# Floating potential and space-charge limit of an emitting wall

A planar, collisionless sheath joins a plasma edge at potential $\phi=0$ to a wall at $\phi=-V$, with $V>0$. The electron temperature $T$ is in energy units, $m$ and $M$ are the electron and ion masses, and $e>0$. Define

$$\psi=\frac{e\phi}{T},\qquad \eta=\frac{eV}{T},\qquad \mu=\frac mM .$$

Ions are singly charged and cold, and the wall absorbs them. Plasma electrons have a Boltzmann density, from which the electrons lost to the wall are not subtracted. Their flux to the wall is that of a half-Maxwellian. The yield $G<1$ is the emitted electron flux divided by the incident plasma-electron flux, whatever the emission mechanism. Emitted electrons start at rest. A floating wall draws no net current.

## Problem 1. The weak-emission drop

Find $\eta$ when emitted electrons are neglected in the edge density and ions enter at the Bohm speed $\sqrt{T/M}$.

**Solution.** Let $n_0$ be the edge density of ions and of plasma electrons. A Maxwellian of density $n$ sends the one-way flux

$$\int_0^\infty v\,n\sqrt{\frac{m}{2\pi T}}\,e^{-mv^2/2T}\,dv=n\sqrt{\frac{T}{2\pi m}}$$

through a plane. At the wall $n=n_0e^{-\eta}$. Emission returns the fraction $G$, so zero current requires

$$n_0\sqrt{\frac TM}=(1-G)\,n_0\sqrt{\frac{T}{2\pi m}}\,e^{-\eta}.$$

Hence

$$eV=T\ln\!\left[(1-G)\sqrt{\frac{M}{2\pi m}}\right].$$

The drop falls as $G$ rises. The next problems restore the emitted charge.

## Problem 2. Flux balance with emitted charge

Let $n_0$ now be the ion density at the edge, $\beta n_0$ the emitted-electron density there, and $\varepsilon T$ the ion kinetic energy there. Relate $\beta$, $\varepsilon$, $\eta$ and $G$.

**Solution.** Edge neutrality leaves the density $(1-\beta)n_0$ for the plasma electrons. Emitted electrons reach the edge with speed $\sqrt{2\eta T/m}$. Their flux is $G$ times the incident one:

$$\beta\sqrt{\frac{2\eta T}{m}}=G(1-\beta)\sqrt{\frac{T}{2\pi m}}\,e^{-\eta}
\quad\Rightarrow\quad
\frac{\beta}{1-\beta}=\frac{G\,e^{-\eta}}{\sqrt{4\pi\eta}}. \tag{A}$$

The ion flux $n_0\sqrt{2\varepsilon T/M}$ equals $1-G$ times the incident electron flux, which gives

$$1-G=\sqrt\mu\;\frac{\sqrt{4\pi\varepsilon}\,e^{\eta}}{1-\beta}. \tag{B}$$

Setting $\beta=0$ and $\varepsilon=1/2$ in (B) returns Problem 1.

## Problem 3. Edge condition and wall field

Find the smallest ion energy that permits a sheath, and the field at the wall.

**Solution.** Energy conservation and flux continuity give the densities, in units of $n_0$,

$$n_i=\left(1-\frac{\psi}{\varepsilon}\right)^{-1/2},\qquad
n_e=(1-\beta)e^{\psi},\qquad
n_b=\beta\left(1+\frac{\psi}{\eta}\right)^{-1/2}.$$

With length in units of $\sqrt{\epsilon_0T/(n_0e^2)}$, Poisson's equation is $\psi''=n_e+n_b-n_i$. Multiply by $\psi'$ and integrate from the edge, where $\psi=\psi'=0$:

$$\tfrac12\psi'^2=P(\psi)=(1-\beta)(e^\psi-1)+2\beta\left[\sqrt{\eta(\eta+\psi)}-\eta\right]+2\varepsilon\left[\sqrt{1-\psi/\varepsilon}-1\right].$$

Near the edge,

$$P=\frac{\psi^2}{2}\left[1-\beta-\frac{\beta}{2\eta}-\frac1{2\varepsilon}\right]+O(\psi^3).$$

Since $P$ cannot be negative, the bracket cannot be negative. Ions are taken to enter with the smallest energy this allows:

$$\frac{1}{2\varepsilon}=1-\beta-\frac{\beta}{2\eta}. \tag{C}$$

This is the Bohm condition modified by emission, and it requires a positive right-hand side. At the wall, $\psi=-\eta$ and

$$P_w=2\varepsilon\left[\sqrt{1+\eta/\varepsilon}-1\right]-(1-\beta)(1-e^{-\eta})-2\beta\eta.$$

The space-charge limit is the state of zero wall field,

$$P_w=0. \tag{D}$$

## Problem 4. The limit for heavy ions

Find the critical yield $G_c$ and the drop $\eta_c$ to leading order in $\sqrt\mu$.

**Solution.** Equations (A), (C) and (D) contain no mass. For a given $G$, (A) and (C) express $\beta$ and $\varepsilon$ through $\eta$, and (D) becomes one equation for $\eta$. Its root defines

$$K(G)=\frac{\sqrt{4\pi\varepsilon}\,e^\eta}{1-\beta},$$

and (B) becomes

$$G_c=1-K(G_c)\sqrt\mu .$$

At $G=1$ the root between $1/2$ and 3 is $\eta=$ 1.025. There $P_w$ has the positive slope 0.226 in $\eta$, so the root, and with it $K$, varies smoothly with $G$ near 1. As $\mu\to0$ on this branch, $G_c\to1$ and

$$G_c=1-K(1)\sqrt{\frac mM}+O\!\left(\frac mM\right),$$

with $K(1)=$ 8.27. The saturated drop tends to 1.03 $T/e$. It stays finite because $1-G_c$ shrinks in proportion to $\sqrt{m/M}$, which cancels the mass ratio in the flux balance.

## Problem 5. The limit for protons

Solve the same equations at the proton mass, and test what happens on either side of the limit.

**Solution.** Put $w=\sqrt{1+\eta/\varepsilon}$. Then (C) gives

$$\varepsilon=\frac{\eta}{w^2-1},\qquad \beta=\frac{2\eta+1-w^2}{2\eta+1}.$$

Insert these in (D), multiply by $(2\eta+1)(w+1)$ and divide by $w$:

$$w(w+1)=\frac{2\eta(2\eta+1)}{2\eta-1+e^{-\eta}}.$$

The positive root $w$ of this quadratic expresses $\varepsilon$ and $\beta$ through $\eta$. Eliminating $G$ from (A) and (B) leaves one equation for $\eta$,

$$(1-\beta)e^{-\eta}=\beta\sqrt{4\pi\eta}+\sqrt{4\pi\mu\varepsilon}.$$

Its root between $1/2$ and 3, with $G_c$ from (A), gives the second row of the table.

| Ion mass | $G_c$ | $\eta_c$ | $\beta$ | $\varepsilon$ | $K(G_c)$ |
|---|---:|---:|---:|---:|---:|
| $M/m\to\infty$ | 1 | 1.03 | 0.0909 | 0.578 | 8.27 |
| proton | 0.823 | 0.946 | 0.0848 | 0.574 | 7.56 |

The leading-order formula gives 0.807 for protons, below the solution of the full equations. The weak-emission formula of Problem 1, evaluated at the tabulated proton yield, gives $\eta=$ 1.10, above the tabulated drop.

The proton solution must also have $P>0$ inside the sheath. With (C), the first surviving term at the edge is

$$P\simeq\frac{\psi^3}{6}\left[1-\beta+\frac{3\beta}{4\eta^2}-\frac{3}{4\varepsilon^2}\right].$$

The bracket equals −1.29. It is negative, as is $\psi^3$, so $P$ is positive near the edge. At one quarter, one half and three quarters of the drop, $P$ is 0.00192, 0.0106 and 0.0235.

Now prescribe $G$ and find $\eta$ from (A), (B) and (C), taking the root between $1/2$ and 3:

- $G=$ 0.5 gives $\eta=$ 2.13 and $P_w=$ 0.378. The wall field is real and accelerates emitted electrons into the plasma.
- $G=$ 0.84 gives $\eta=$ 0.798 and $P_w=$ −0.0287. The square of the wall field would be negative, so this root describes no sheath.

The two yields lie on opposite sides of $G_c$.

The plot below shows the drop $\eta$ against the prescribed yield $G$ at the proton mass, from (A), (B) and (C) and from the weak-emission formula of Problem 1. The two curves nearly coincide at small yield and separate towards the space-charge limit, where the emitted charge makes the drop smaller than the weak-emission formula gives. To the right of the vertical line at $G_c=$ 0.823, the root of (A), (B) and (C) no longer describes a sheath.

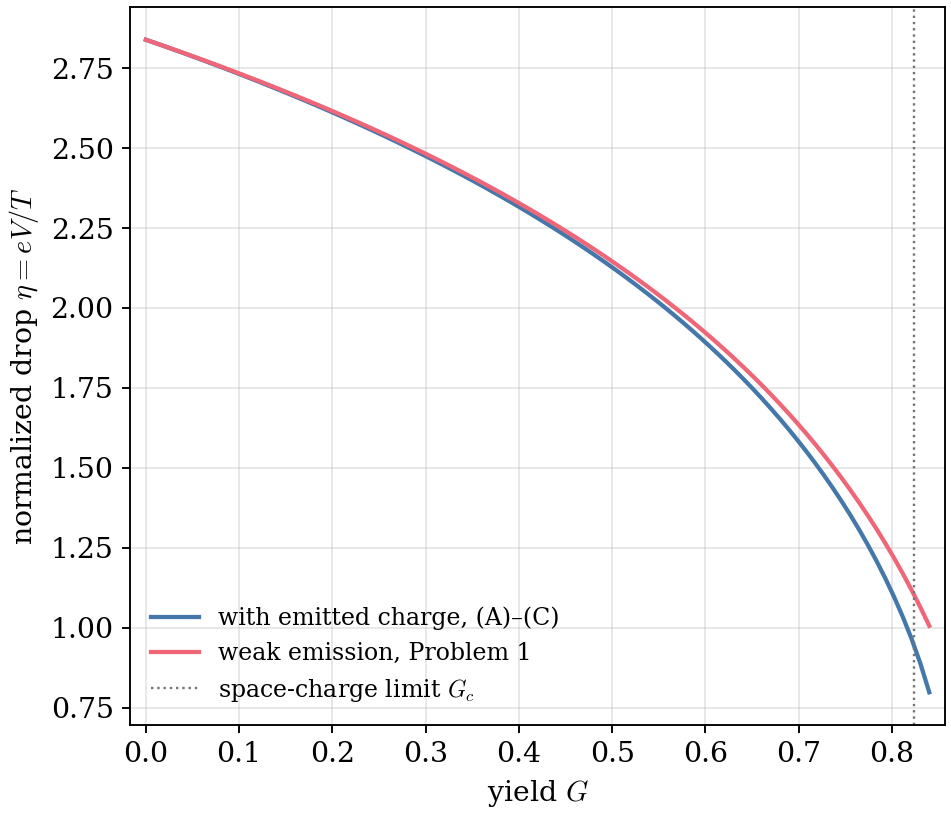

## Problem 6. A floating LaB$_6$ cathode in a hydrogen arc

The arc is modelled with protons as its ions, an assumed electron temperature of 2 eV and an assumed ion density of 10¹² cm$^{-3}$ at the sheath edge. The cathode is modelled as a thermionic emitter with an assumed work function $W$ of 2.7 eV and the free-electron Richardson constant. Find the drop, the currents and the cathode temperature at the space-charge limit.

**Solution.** The proton row of the table gives a drop $V=\eta_cT/e$ of 1.89 V. Without emission, Problem 1 gives 5.68 V for the same plasma.

The emitted current density is

$$J_b=e\beta n_0\sqrt{\frac{2\eta_cT}{m}},$$

which is 1.11 A cm$^{-2}$. The incident plasma electrons carry 1.35 A cm$^{-2}$ and the ions 0.238 A cm$^{-2}$. The ion current equals the difference of the two electron currents, as floating requires.

The wall field is zero at the limit, so it does not lower the emission barrier. The Richardson law is then

$$J_b=A\,T_w^2\,e^{-W/k_BT_w},\qquad A=\frac{4\pi m e k_B^2}{h^3},$$

where $T_w$ is the cathode temperature in kelvin. Put $x=W/(2k_BT_w)$. The square root of the law becomes

$$x\,e^x=\frac{W}{2k_B}\sqrt{\frac{A}{J_b}}.$$

With $W_0$ the principal Lambert function, which inverts $x e^x$ for $x>0$,

$$T_w=\frac{W}{2k_B}\left[W_0\!\left(\frac{W}{2k_B}\sqrt{\frac{A}{J_b}}\right)\right]^{-1}.$$

The model cathode reaches the limit at 1610 K. Its thermal energy $k_BT_w$ is then 0.0694 of the plasma electron temperature, less than one tenth. The drop and the critical yield do not depend on the assumed work function or density.